# Is the total silicon loss still finite if the fluorocarbon film does not grow by the same amount every cycle?

I am modelling a polysilicon gate that is exposed during atomic layer etching of oxide. The residual fluorocarbon film on the silicon grows by $\delta$ per cycle, so the silicon loss per cycle falls by a factor $\exp(-\delta/L)$ each time, starting from $e_0$. Infinitely many cycles then cost $e_0/[1-\exp(-\delta/L)]$. In my case $\delta=L/2$.

What bothers me is that the film has to grow without limit. Suppose each cycle also strips a small fraction of the film already there. What is the first correction, how large is it, and is the total still finite?

---

## Answer

For a small stripped fraction $\varepsilon\ll\delta/L$, the stripping has two effects. To first order in $\varepsilon$, it raises the finite total by a relative amount proportional to $\varepsilon$. It also leaves a loss per cycle that is exponentially small in $1/\varepsilon$ and makes the infinite sum diverge.

### Where constant growth enters

Number the cycles $n=0,1,2,\dots$ and let $d_n$ be the residual film thickness at the start of cycle $n$, with $d_0=0$. The model has two premises. The first is exponential shielding,

$$e_n=e_0\exp(-d_n/L),$$

where $e_n$ is the silicon thickness lost in cycle $n$, and $e_0$ and the attenuation length $L$ are constants. I keep this one.

The second is constant growth, $d_{n+1}=d_n+\delta$ with $\delta>0$. It gives $d_n=n\delta$ and so makes the ratio of successive losses independent of $n$. With $x=\delta/L$ and $q=\exp(-x)$, the series is geometric:

$$S^{(0)}=e_0\sum_{n=0}^\infty q^n=\frac{e_0}{1-q}.$$

### Dropping it

Let each cycle strip a fraction $\varepsilon$ of the film left by earlier cycles, with $0<\varepsilon<1$ the same at every thickness. With $r=1-\varepsilon$,

$$d_{n+1}=r\,d_n+\delta,\qquad d_n=\frac{\delta}{\varepsilon}\,(1-r^n).$$

The film now saturates at $\delta/\varepsilon$. Writing $a=x/\varepsilon$, the loss per cycle is

$$e_n=e_\infty\exp(a r^n),\qquad e_\infty=e_0\exp(-a).$$

Every cycle costs more than the floor $e_\infty$, so **the total over infinitely many cycles diverges for any such $\varepsilon$**.

To separate the floor from the rest, expand $\exp(ar^n)$ in powers $k$ of its argument and sum each geometric series over $n=0,\dots,N-1$. The loss after $N$ cycles is

$$S_N=Ne_\infty+e_0\sum_{k=1}^\infty P_k\,\frac{1-r^{kN}}{1-r^k},\qquad P_k=\frac{a^k\exp(-a)}{k!}.$$

As $N$ grows, the second term rises to

$$T=e_0\sum_{k=1}^\infty\frac{P_k}{1-r^k}.$$

This is finite, because $1-r^k\ge\varepsilon$ and the $P_k$ sum to less than one. Thus $T$ takes the place of your total, and $S_N<Ne_\infty+T$.

### The first correction

Take $\varepsilon\to0$ at fixed $x$. The $P_k$ are Poisson weights with mean and variance $a$, so $T/e_0$ is an average of

$$f(y)=\frac{1}{1-\exp(-y)}\quad\text{over}\quad y=-k\ln(1-\varepsilon).$$

The variable $y$ has mean $x+\varepsilon x/2$ and variance $\varepsilon x$, each up to $O(\varepsilon^2)$, and its higher central moments are $O(\varepsilon^2)$. Terms with $1\le k<a/2$ have $f\le1/\varepsilon$ and, by the Chernoff bound, a total weight exponentially small in $1/\varepsilon$. The pole of $f$ at $y=0$ therefore adds nothing at any power of $\varepsilon$, and we can expand about $y=x$:

$$\frac{T}{e_0}=f(x)+\frac{\varepsilon x}{2}\left[f'(x)+f''(x)\right]+O(\varepsilon^2).$$

Here $f'=-q/(1-q)^2$ and $f''=q(1+q)/(1-q)^3$, whose sum is $2q^2/(1-q)^3$. Hence

$$\boxed{T=S^{(0)}\left[1+C\varepsilon+O(\varepsilon^2)\right],\qquad C=\frac{x}{[\exp(x)-1]^2}.}$$

The same coefficient follows cycle by cycle. To first order, cycle $j$ strips $\varepsilon j\delta$, so the film at the start of cycle $n$ is thinner by $\varepsilon\delta\,n(n-1)/2$. That raises $e_n$ by $e_0q^n\varepsilon x\,n(n-1)/2$, and

$$\sum_{n=0}^\infty\frac{n(n-1)}{2}\,q^n=\frac{q^2}{(1-q)^3}$$

reproduces $C\varepsilon S^{(0)}$. The floor $e_0\exp(-x/\varepsilon)$ vanishes faster than any power of $\varepsilon$, so no order of this expansion reveals the divergence.

### Size for your gate

For $\delta=L/2$, the uncorrected total is 2.54 $e_0$ and $C$ is 1.19. The accumulated floor $Ne_\infty$ equals the first correction after

$$N_c=\frac{C\varepsilon S^{(0)}}{e_\infty}$$

cycles. For four assumed values of the stripped fraction, the model gives:

| $\varepsilon$ | First order, $C\varepsilon$ | Full series, $T/S^{(0)}-1$ | Floor, $e_\infty/e_0$ | $N_c$ |
|---|---|---|---|---|
| 0.01 | 1.19 % | 1.25 % | 1.9 × 10⁻²² | 1.6 × 10²⁰ |
| 0.02 | 2.38 % | 2.63 % | 1.4 × 10⁻¹¹ | 4.3 × 10⁹ |
| 0.05 | 5.94 % | 8.04 % | 4.5 × 10⁻⁵ | 3300 |
| 0.1 | 11.9 % | 16.9 % | 0.0067 | 45 |

In all four rows the first-order term underestimates the rise of $T$.

The number of cycles $N$ decides whether the floor matters, as the plot of $S_N/e_0$ at $\delta=L/2$ shows. For $\varepsilon$ = 0.02 and 0.05, the loss levels off a little above the constant-growth total of 2.54 $e_0$, because $N_c$ lies far beyond the plotted range. For $\varepsilon$ = 0.1, the accumulated floor overtakes the first correction after about 45 cycles, and the loss keeps rising along a nearly straight line of slope $e_\infty$.

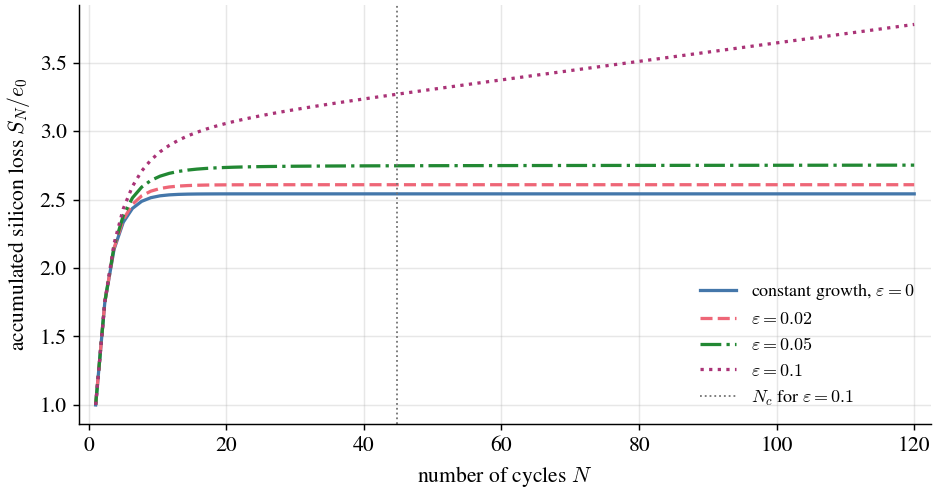

Now take an assumed initial loss $e_0$ of 0.2 nm and an etch of 50 cycles. Your formula gives 0.508 nm. With $\varepsilon$ = 0.02, the first correction adds 0.012 nm, for a total of 0.520 nm, while the full $S_N$ is 0.522 nm. The floor contributes less than a millionth of this.

With $\varepsilon$ = 0.1, the etch runs past $N_c$, so the floor outweighs the first correction. The model gate then loses 0.661 nm, and each further cycle costs at least another 0.0013 nm.